# Four small changes to a c(2×2) adlayer

Dear colleague,

Take a c(2×2) adlayer at half coverage on the square (100) face of a wiring metal. How does its long-range order respond when you

- (a) warm it by 3 %,
- (b) strengthen all nearest-neighbour repulsions by 3 %,
- (c) strengthen the repulsion along one axis by 20 % and weaken it along the other by 20 %, or
- (d) produce the same ratio of the two repulsions as in (c), but keep their product fixed?

Each change starts from the same reference state, and the coverage stays at one half.

## The model and its order parameter

I treat a model lattice gas with occupations $n_i=0,1$. Atoms on neighbouring sites repel with energy $V_1$ along one axis and $V_2$ along the other; there are no other interactions. In the reference state $V_1=V_2=V$, with an assumed $V=$ 100 meV, and $T=$ 600 K. The numbers below therefore belong to the model.

Write $n_i=(1+s_i)/2$ with $s_i=\pm1$. Each bond energy becomes

$$V_a n_i n_j=\frac{V_a}{4}\,(1+s_i+s_j+s_is_j).$$

Half coverage corresponds to the chemical potential $\mu=V_1+V_2$, which cancels the terms linear in $s_i$. Reversing the sign of $s_i$ on one sublattice then gives the zero-field Ising ferromagnet with couplings $K_a=V_a/(4k_BT)$. Its magnetization is the difference of the sublattice coverages, $M=\theta_A-\theta_B$, in a phase where sublattice A is preferred.

Define

$$x_a=\frac{V_a}{2k_BT},\qquad P=\sinh x_1\,\sinh x_2,\qquad \kappa=\frac1P .$$

By the exact solution of the square Ising model, the correlation of two spins separated by $(n,n)$ is the $n\times n$ Toeplitz determinant $D_n$ with symbol

$$e^{g(\theta)}=\left[\frac{1-\kappa e^{-i\theta}}{1-\kappa e^{i\theta}}\right]^{1/2}.$$

For $\kappa<1$ this symbol is smooth, has no zeros and has zero winding. Expanding the logarithms gives, with $g(\theta)=\sum_j g_j e^{ij\theta}$ and $j\ge1$,

$$g_0=0,\qquad g_j=\frac{\kappa^j}{2j},\qquad g_{-j}=-\frac{\kappa^j}{2j}.$$

The strong Szegő theorem, $D_n\sim\exp\left(ng_0+\sum_{j\ge1}j\,g_jg_{-j}\right)$, yields

$$\lim_{n\to\infty}D_n=\exp\left(-\frac14\sum_{j\ge1}\frac{\kappa^{2j}}{j}\right)=(1-\kappa^2)^{1/4}.$$

In the ordered phase distant spins decorrelate, so this limit is $M^2$. Hence

$$M=\left[1-\frac{1}{(\sinh x_1\sinh x_2)^2}\right]^{1/8},\qquad P>1.$$

A low-temperature count checks the exponent. For $V_1=V_2=V$, removing one atom from the perfect layer costs $\mu$, and adding one on an empty site costs $2(V_1+V_2)-\mu=\mu$. Both defects lower $\theta_A-\theta_B$, so $M=1-2e^{-\mu/k_BT}+\dots$. The formula has the same leading term.

## Reasoning: the signs

$M$ grows with $P$, so each question reduces to what happens to $P$.

**Warming (a) and stronger repulsion (b).** The energies enter as $V_a/T$. Warming lowers both $x_a$, so $M$ falls. Stronger repulsion raises both, so $M$ rises. To first order the two effects are equal and opposite, because both changes use the same factor.

**Fixed sum (c).** Exchanging the two axes leaves $M$ unchanged. The response is therefore even in the relative split $\delta$, and its linear term vanishes. For the sign, use

$$\sinh[x(1+\delta)]\,\sinh[x(1-\delta)]=\sinh^2x-\sinh^2(x\delta).$$

The product falls, so $M$ falls: the weakened axis costs more order than the strengthened axis returns.

**Fixed product (d).** Now $V_1=Vr$ and $V_2=V/r$. Exchange symmetry again removes the term linear in $u=\ln r$. But $\ln\sinh(xe^u)$ is convex in $u$, since its second derivative at argument $y=xe^u$ is

$$y\coth y-\frac{y^2}{\sinh^2y}=\frac{y}{\sinh^2y}\left(\tfrac12\sinh2y-y\right)>0.$$

Thus $P$ rises and so does $M$. The same anisotropy ratio can weaken or strengthen the order, depending on what is held fixed.

## Calculation: the sizes

Differentiating the formula for $M$ gives

$$d\ln M=a\,d\ln P,\qquad a=\frac{1}{4(P^2-1)}.$$

With equal repulsions and $x=V/(2k_BT)$, a common change of scale therefore has the sensitivity

$$S=\frac{d\ln M}{d\ln x}=2a\,x\coth x=\frac{x\coth x}{2(\sinh^4x-1)}.$$

In the reference state $x=$ 0.967, $M=$ 0.885 and $S=$ 1.08. The transition, $\sinh x=1$, lies at 658 K.

The leading estimates of $\Delta\ln M$ are

- (a) $-S\ln(1+p)$, with $p$ the fractional warming;
- (b) $+S\ln(1+p)$, with the same $p$ for the repulsion;
- (c) $-a\,x^2\delta^2/\sinh^2x$;
- (d) $+a\,(\ln r)^2\left(x\coth x-x^2/\sinh^2x\right)$, with $r=\sqrt{(1+\delta)/(1-\delta)}$.

The full values follow from putting the changed $x_1$ and $x_2$ into the formula for $M$. For diffraction I assume single scattering, with atomic scattering and thermal-displacement factors divided out. The half-order amplitude per site is then proportional to $(\theta_A-\theta_B)/2$, so the Bragg intensity $I$ is proportional to $M^2$.

| Change | $100\,\Delta\ln M$, estimate | $100\,\Delta\ln M$, full | New $M$ | Change of $I$ (%) |
|---|---:|---:|---:|---:|
| (a) $T$ raised to 618 K | -3.18 | -3.98 | 0.850 | -7.7 |
| (b) both repulsions 103 meV | 3.18 | 2.66 | 0.909 | 5.5 |
| (c) 120 and 80 meV | -1.23 | -1.37 | 0.873 | -2.7 |
| (d) 122 and 81.6 meV | 0.95 | 0.90 | 0.893 | 1.8 |

The full loss in (a) exceeds its estimate, while the full gain in (b) falls short of its own. The reason is that $S$ decreases with $x$ throughout the ordered phase:

$$\frac{d\ln S}{dx}=\frac1x-\frac{2}{\sinh2x}-\frac{4\sinh^3x\cosh x}{\sinh^4x-1}<0,$$

because the last fraction exceeds $4\coth x$, which exceeds $1/x$. Warming moves the layer towards higher sensitivity; stronger repulsion moves it away.

Rows (c) and (d) differ by a common factor in the repulsions: multiplying both values in (c) by $1/\sqrt{1-\delta^2}$ gives those in (d). This rescaling turns the loss into a gain.

The fixed-sum split can also destroy the order at constant temperature. Setting $P=1$ gives

$$\delta_*=\frac1x\,\operatorname{arsinh}\sqrt{\sinh^2x-1},$$

which is 51.2 % here. As $\delta$ approaches this value from below, $M$ goes to zero, although the mean repulsion and the temperature have not changed.

The plot below shows the full $M$ against $\delta$ at $T=$ 600 K and $V=$ 100 meV, with $\delta$ setting the same ratio $V_1/V_2=(1+\delta)/(1-\delta)$ on both curves. Both start flat from the value for equal repulsions; the fixed-product curve then rises, while the fixed-sum curve falls ever more steeply. The plot stops just short of $\delta_*=$ 51.2 %, where the fixed-sum order vanishes.

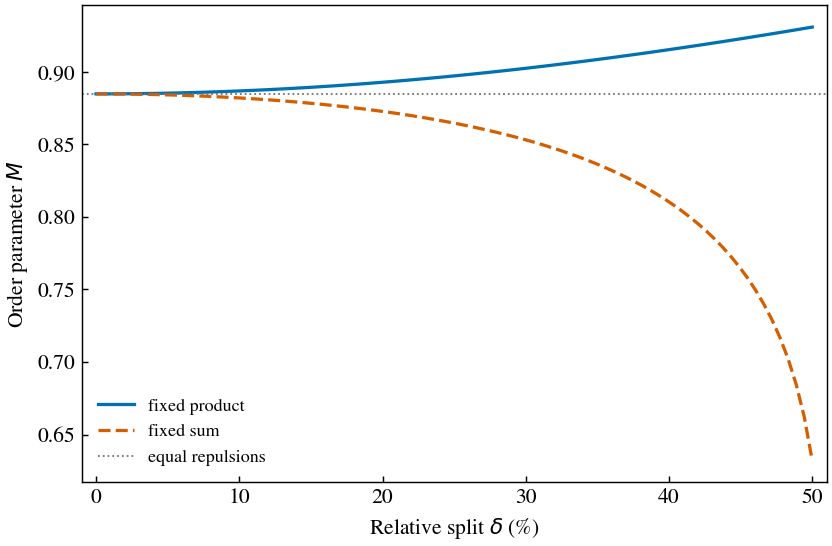

